# Twins at a habit plane: the square-root law and the branched tree

**Lecturer:** Take a habit plane in a model Cu-Al-Ni crystal: austenite on one side, martensite twins of length $L$ on the other. The general statement has two halves. Parallel twins have a width of order $\sqrt{\gamma L/(\mu_A e^2)}$ and an energy of order $\sqrt{\mu_A e^2\gamma L}$ per habit area. Branched twins, at distance $x$ from the habit plane, have a width of order $(\gamma/(\mu_M e^2))^{1/3}x^{2/3}$ and an energy of order $(\mu_M e^2)^{1/3}\gamma^{2/3}L^{1/3}$. Branching wins when $\mu_A/\mu_M$ exceeds a number times $(\gamma/(\mu_M e^2L))^{1/3}$.

**Student:** "Of order" can hide anything. I want a model in which I can check every factor.

**Lecturer:** Then we need one displacement component $u(x,y)$, directed along $z$. The habit plane is $x=0$. Austenite fills $x<0$ and has energy density $\tfrac12\mu_A(u_x^2+u_y^2)$. Martensite fills $0<x<L$ and ends at a free surface. Its two variants have $u_y=+e$ and $u_y=-e$, in equal amounts, and its energy density is $\tfrac12\mu_M u_x^2$. Each twin wall costs $\gamma$ per area, with the area projected on the $xz$ plane. The displacement is continuous everywhere.

**Student:** And the numbers?

**Lecturer:** The length is $L=$ 1 mm. The rest are assumed parameters of the model: $\mu_A=$ 30 GPa, $\mu_M=$ 20 GPa, $e=$ 0.05 and $\gamma=$ 0.05 J/m². The length $d=\gamma/(\mu_M e^2)$ is then 1.00 nm.

## Parallel twins

**Student:** Start with the parallel ones. If the twins are straight, $u_x=0$ in the martensite. Where is the elastic energy?

**Lecturer:** In the austenite, which must follow the zigzag at $x=0$. For twins of width $w$, $u$ rises from 0 to $ew$ over one twin and falls back over the next. Its Fourier series is

$$u(0,y)=\frac{ew}{2}-\frac{4ew}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{\cos(n\pi y/w)}{n^2}.$$

In equilibrium $u$ is harmonic in the austenite, so a mode $a\cos(ky)$ continues as $a\cos(ky)\,e^{kx}$. Its squared gradient is $a^2k^2e^{2kx}$, and the integral over $x<0$ gives an energy $\mu_A a^2k/4$ per habit area. The constant term costs nothing.

**Student:** So I insert $k=n\pi/w$ and $a=4ew/(\pi^2n^2)$, and get $(4/\pi^3)\,\mu_A e^2w\sum 1/n^3$ over odd $n$.

**Lecturer:** That sum is $\tfrac78\zeta(3)$. The austenite energy is therefore

$$c_A\,\mu_A e^2 w,\qquad c_A=\frac{7\zeta(3)}{2\pi^3},$$

with $c_A=$ 0.136. There is one wall per width $w$, so the total per habit area is

$$E_p(w)=\frac{\gamma L}{w}+c_A\mu_A e^2w.$$

Setting the derivative to zero gives

$$w_p=\sqrt{\frac{\gamma L}{c_A\mu_A e^2}},\qquad E_p=2\sqrt{c_A\mu_A e^2\gamma L}.$$

Here $w_p=$ 2.22 µm and $E_p=$ 45.1 J/m².

## One branching cell

**Student:** Fine twins please the austenite and coarse twins save walls. Branching claims both at once. But a twin that splits must bend, and bending costs energy.

**Lecturer:** It does, and one cell is enough to find the price. Let the cell have length $\ell$ along $x$. At its far end the twins have width $W$; at the end nearer the habit plane they have width $W/2$. Let $s$ run from 0 at the far end to 1 at the near end. One period covers $0\le y\le 2W$. Put a wall at

$$y_1=W\left(1-\frac s2\right)$$

and set

$$u=\begin{cases}ey,&0\le y\le y_1\\ e(2y_1-y),&y_1\le y\le W\end{cases}$$

with the mirror image about $y=W$ in the other half of the period.

**Student:** At $s=0$ that is one tent of height $eW$. At $s=1$ it is two tents of height $eW/2$. The slope in $y$ is $\pm e$ throughout, so I accept it. Where is it strained?

**Lecturer:** In the region between $y_1$ and its mirror image. There $u_x=2e\,dy_1/dx$, which equals $eW/\ell$. The region takes up the fraction $s/2$ of the period, and the mean of $s/2$ over the cell is $1/4$. The elastic energy per habit area is

$$\frac{\mu_M}{2}\left(\frac{eW}{\ell}\right)^2\frac{\ell}{4}=\frac{\mu_M e^2W^2}{8\ell}.$$

There are four walls per period $2W$: at $0$, $y_1$, $W$ and $2W-y_1$. They cost $2\gamma\ell/W$. So

$$E_{\rm cell}=\frac{2\gamma\ell}{W}+\frac{\mu_M e^2W^2}{8\ell}.$$

## The tree

**Student:** One cell halves the width. The austenite still sees a zigzag.

**Lecturer:** So repeat the cell at smaller scale. Put branching planes at $x_k=L\theta^k$, with $k=0,1,2,\dots$, and let the twin width at plane $k$ be $W_k=W/2^k$. Cell $k$ has length $\ell_k=(1-\theta)x_k$. The displacement in it lies between 0 and $eW_k$, so $u$ tends to zero at the habit plane. The austenite can stay at $u=0$ and costs nothing, whatever $\mu_A$ is.

**Student:** You have bought that with infinitely many walls. Why is the bill finite?

**Lecturer:** From one cell to the next the wall energy changes by the factor $2\theta$ and the elastic energy by the factor $1/(4\theta)$. Both series converge if $\tfrac14<\theta<\tfrac12$. We also want every cell to have the same ratio of wall energy to elastic energy. That requires $2\theta=1/(4\theta)$, so

$$\theta=2^{-3/2},$$

which is 0.354. Both energies then fall by $2^{-1/2}$ per generation, and both series sum to $1/(1-2^{-1/2})=2+\sqrt2$. The energy of the tree is

$$E(W)=(2+\sqrt2)\left[\frac{2(1-\theta)\gamma L}{W}+\frac{\mu_M e^2W^2}{8(1-\theta)L}\right].$$

**Student:** One unknown is left. Differentiating, I get $W^3=8(1-\theta)^2\gamma L^2/(\mu_M e^2)$.

**Lecturer:** Yes. At this minimum the wall energy is twice the elastic energy, so $E_b$ is $\tfrac32$ of the wall term:

$$E_b=C_b\,(\mu_M e^2)^{1/3}\gamma^{2/3}L^{1/3},\qquad C_b=\tfrac32(2+\sqrt2)(1-\theta)^{1/3}.$$

Since $W_k=W/2^k$ and $x_k=L/2^{3k/2}$, the width at each branching plane is

$$W_k=2(1-\theta)^{2/3}\left(\frac{\gamma}{\mu_M e^2}\right)^{1/3}x_k^{2/3}.$$

This is the two-thirds law at the branching planes of this tree. The prefactors are 1.50 for the width and 4.43 for the energy. At the free surface $W=$ 15.0 µm, and $E_b=$ 22.1 J/m².

## "You put the exponent in by hand"

**Student:** Just a moment. You chose $\theta=2^{-3/2}$ because it looks tidy. Another $\theta$ gives another exponent. Is yours the cheapest?

**Lecturer:** It is not. For any allowed $\theta$ the same minimisation over $W$ gives

$$E=\tfrac32\,(4G)^{1/3}(\mu_M e^2)^{1/3}\gamma^{2/3}L^{1/3},\qquad G=\frac{\theta(1-\theta)}{(1-2\theta)^2(4\theta-1)}.$$

The powers of $\gamma$, $\mu_M$ and $L$ in the energy do not depend on $\theta$. The least value of $G$ lies at $\theta=$ 0.326 and lowers the energy by 2.5 percent.

**Student:** In that tree the width goes as $x$ to the power $\ln2/\ln(1/\theta)$, which is 0.619. So two thirds is wrong?

**Lecturer:** That tree still forces one common ratio on all the cell lengths. Remove the constraint: keep the widths $W_k$ and let each branching plane slide. A plane that slides lengthens one cell and shortens its neighbour. At equilibrium the derivative of the cell energy with respect to its length is therefore the same number $\lambda$ in all cells:

$$\frac{2\gamma}{W_k}-\frac{\mu_M e^2W_k^2}{8\ell_k^2}=\lambda.$$

Multiply by $W_k/(2\gamma)$:

$$1-\frac{\mu_M e^2W_k^3}{16\gamma\ell_k^2}=\frac{\lambda W_k}{2\gamma}.$$

Towards the habit plane $W_k\to0$, and the right side vanishes.

**Student:** Then $\ell_k^2$ becomes proportional to $W_k^3$. Halving the width multiplies the length by $2^{-3/2}$.

**Lecturer:** So the sliding planes choose the ratio $2^{-3/2}$ themselves, close to the habit plane. The distance $x_k$ is the sum of all cell lengths from $k$ inwards, which tends to $\ell_k/(1-\theta)$ with $\theta=2^{-3/2}$. Hence $W_k\propto x_k^{2/3}$ there. The prefactor differs from that of our tree: in the limit $W_k^3=16\gamma\ell_k^2/(\mu_M e^2)$, while our tree has 8 in place of 16. At equal $x$ the twins are wider by the factor $2^{1/3}$.

## Who wins?

**Student:** Now the contest. I compare $E_b$ with $E_p$.

**Lecturer:** Square both sides of $E_b<E_p$ and divide by $4c_A\mu_M e^2\gamma L$:

$$\frac{\mu_A}{\mu_M}>C_r\left(\frac{\gamma}{\mu_M e^2L}\right)^{1/3},\qquad C_r=\frac{C_b^2}{4c_A}.$$

The powers are those of the general statement. The factor $C_r$ is 36.1.

**Student:** That is not "about one". I could have been badly misled.

**Lecturer:** If you had read the scaling law as an equation, yes. The factor $C_r$ contains the square of $C_b$ and is divided by the small number $4c_A$. Here is the comparison, with every prefactor in the general statement set to one:

| Quantity | Prefactors set to one | Model |
|---|---|---|
| parallel width, µm | 0.816 | 2.22 |
| parallel energy, J/m² | 61.2 | 45.1 |
| branched width at $x=L$, µm | 10.0 | 15.0 |
| branched energy, J/m² | 5.00 | 22.1 |
| threshold of $\mu_A/\mu_M$ | 0.0100 | 0.361 |

The assumed moduli give $\mu_A/\mu_M=$ 1.50, above the model threshold, so the tree wins. Solved for the length, the condition reads

$$L>L_c=C_r^3\,\frac{\gamma}{\mu_M e^2}\left(\frac{\mu_M}{\mu_A}\right)^3,$$

and $L_c=$ 14.0 µm.

**Student:** Below $L_c$, then, parallel twins are the ground state?

**Lecturer:** That does not follow. $E_p$ is the minimum for equal parallel twins. $E_b$ is the energy of one particular tree, so it is an upper bound on the best branched energy. Above $L_c$ we have proved that some branched pattern beats the parallel one. Below $L_c$ we know that this tree loses, and a cheaper tree may still win.

$L$ is varied in the figure, which shows $E_p$ and $E_b$ with $\mu_A=$ 30 GPa, $\mu_M=$ 20 GPa, $e=$ 0.05 and $\gamma=$ 0.05 J/m² held fixed. Both energies rise with length, but that of the parallel twins rises more steeply, and the two lines cross at $L_c$.

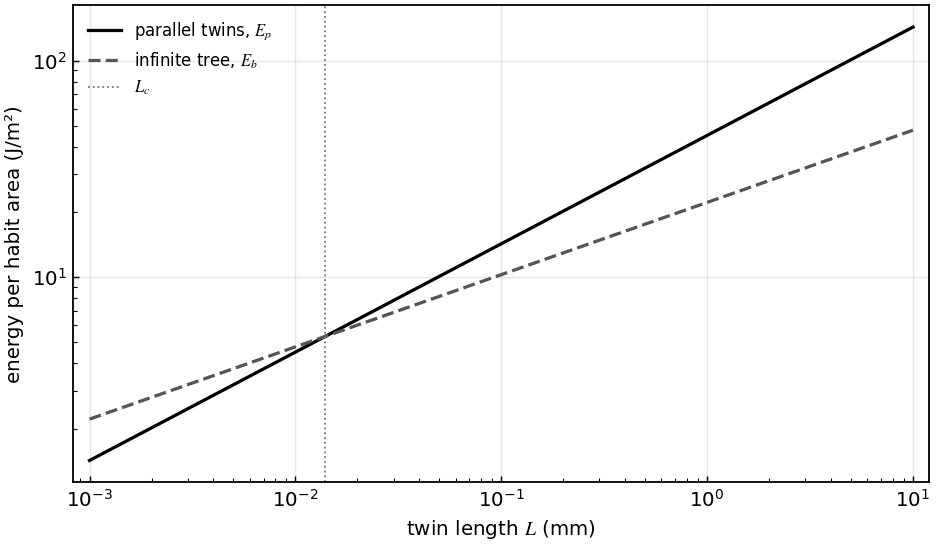

## "Infinitely fine twins are absurd"

**Student:** Good, because I have a cheaper tree. Yours branches for ever to spare the austenite any strain at all. The austenite has a finite modulus. Let it carry a little.

**Lecturer:** Then stop after $N$ generations. From $x_N$ to the habit plane the twins run straight with width $W_N$. They cost $\gamma x_N/W_N$ in walls and $c_A\mu_A e^2W_N$ in the austenite. The discarded cells had cost $2^{-N/2}E_b$, because each cell costs $2^{-1/2}$ times the one before. With $p=2^{-N/2}$ we have $x_N/W_N=pL/W$ and $W_N=p^2W$, so

$$E_N=E_b-\left(E_b-\frac{\gamma L}{W}\right)p+c_A\mu_A e^2W\,p^2.$$

**Student:** And $E_b=3(2+\sqrt2)(1-\theta)\gamma L/W$, which is more than $\gamma L/W$. The linear term is a gain. For small $p$ it beats the quadratic one.

**Lecturer:** So for finite $\mu_A$ every sufficiently deep finite tree is cheaper than the infinite one. With our numbers, keeping the same $W$:

| Generations $N$ | $W_N$, nm | $E_N$, J/m² |
|---|---|---|
| 4 | 935 | 26.95 |
| 6 | 234 | 22.17 |
| 8 | 58.4 | 21.56 |
| 10 | 14.6 | 21.70 |
| infinite | 0 | 22.14 |

$E_N$ is a parabola in $p$ with a single minimum. $N=8$ is cheaper than both $N=7$ and $N=9$, so it is the best depth at this $W$.

**Student:** One last complaint. You counted projected wall area, but the branching walls are tilted.

**Lecturer:** The moving wall has slope $W_k/(2\ell_k)$, and this grows by $\sqrt2$ per generation. In the last branching cell of the tree with $N=8$ the slope is 0.131. A tilted wall there is longer than its projection by 0.85 percent, and in the earlier cells by less. In the infinite tree the slope grows without bound, so there the projected count is a premise of the model.

**Student:** Then let me test myself. I make the crystal eight times longer and keep the other parameters. Parallel twins become wider by $\sqrt8$, and their energy rises by $\sqrt8$. In the infinite tree the width at the free surface grows by $8^{2/3}=4$, but the energy grows by $8^{1/3}=2$.

**Lecturer:** And the ratio $E_b/E_p$ falls by $8^{1/6}=\sqrt2$. At fixed moduli, strain and wall energy, length favours the tree.